Charge transfer in stretched LiH: a wrong attempt and its repair

The attempt below is wrong: its reference spreads the double hole over both atoms. The target is the dependence of ω = E(Li⁺H⁻) − E(Li + H) on the distance R.

Premises

Use atomic units. Particle–particle response adds two electrons to a reference, here LiH²⁺ with a semilocal exchange–correlation potential. The model has three fixed, real, spherical, orthonormal orbitals, c (Li 1s), s (Li 2s) and b (H 1s), with no overlap between atoms. Each state is described by one singlet pair, with addition energy

Ω(pp) = 2ε(p) + J(pp),
Ω(pq) = ε(p) + ε(q) + J(pq) + K(pq) for p ≠ q.

Here ε is the expectation value of the reference Kohn–Sham Hamiltonian; J and K are bare Coulomb and exchange integrals. By the shell theorem, the atoms interact as point charges. The semilocal potential on each atom follows that atom's density and is independent of R. Let δ denote the R-dependent part.

The wrong attempt

Step 1. Put both reference electrons in √(1−w)·c + √w·b, with 0 < w < 1. The double hole occupies h = √(1−w)·b − √w·c. Adding the pair hh fills c and b, giving Li⁺H⁻. Take the pair hs as Li + H.

Predict: how do the levels shift?

Step 2. The reference charges are Q(Li) = 1 + 2w and Q(H) = 1 − 2w. An electron on either atom feels the other's charge:

δε(s) = −(1 − 2w)/R,
δε(h) = −[(1 − w)(1 + 2w) + w(1 − 2w)]/R.

Step 3. The pair interactions give δJ(hh) = 2w(1 − w)/R and δJ(hs) = (1 − w)/R. The product of h and s lies on Li, so δK(hs) = 0. Therefore

δω = δε(h) − δε(s) + δJ(hh) − δJ(hs) = −(1 − w)(1 + 2w)/R. (Wrong.)

An assumed w = 0.25 gives −9/(8R).

The symptom

Predict: what does electrostatics demand?

The ions have interaction energy −1/R and the neutral atoms have none, so δω must be −1/R. The wrong formula passes this check at w = 1/2, so count electrons too. In state hs, lithium holds 2(1 − w) + w + 1 = 3 − w. The supposedly neutral atoms keep charges ±w at any separation.

The faulty line

Step 1 is at fault: adding hs leaves a hole shared between H 1s and Li 1s. Both holes belong on the fragment that holds the pair, here H⁻.

The mended derivation

Set w = 0, so that h = b and the reference is Li⁺ + H⁺.

Predict: which pair gains a repulsion +1/R?

Both levels shift by −1/R, and the separated pair bs gains the repulsion:

δΩ(bb) = −2/R,
δΩ(bs) = −2/R + 1/R,
ω = Ω(bb) − Ω(bs) = constant − 1/R.

Predict: what changes for a neutral donor holding the pair and a neutral acceptor?

With both holes on the donor, the donor level is unshifted and the acceptor level shifts by −2/R. The separated pair adds +1/R, so the transfer again costs constant − 1/R. In particle–hole response with an adiabatic semilocal kernel, these neutral fragments shift neither level, and the coupling contains the vanishing product of donor and acceptor orbitals. No 1/R term results.

The size of the error

Predict: what remains on subtracting the two LiH tails?

Wrong minus mended is −w(1 − 2w)/R. For the model with w = 0.25 at R = 10 Å, the attempt gives ω(R) − ω(∞) = −1.62 eV instead of −1.44 eV. The attraction is too strong by 0.180 eV, or 12.5 %.

The wrong tail meets the mended one only at w = 0 and, by accident, at w = 1/2, as the plot of ω(R) − ω(∞) against w at R = 10 Å shows. Between these points the attraction is too strong, most of all at the assumed w = 0.25. Beyond w = 1/2 it is too weak, and it vanishes as w → 1.

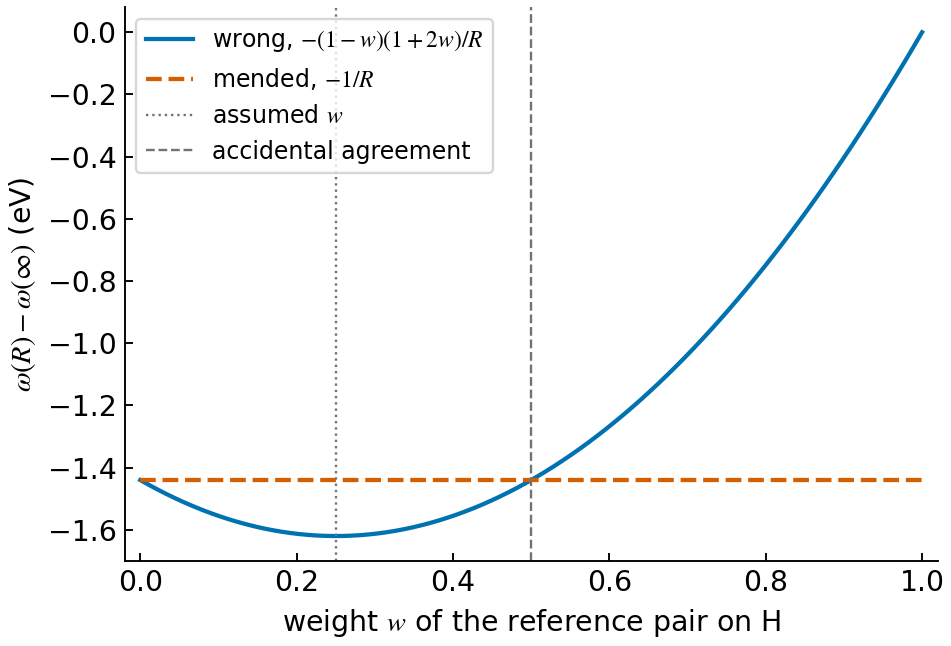

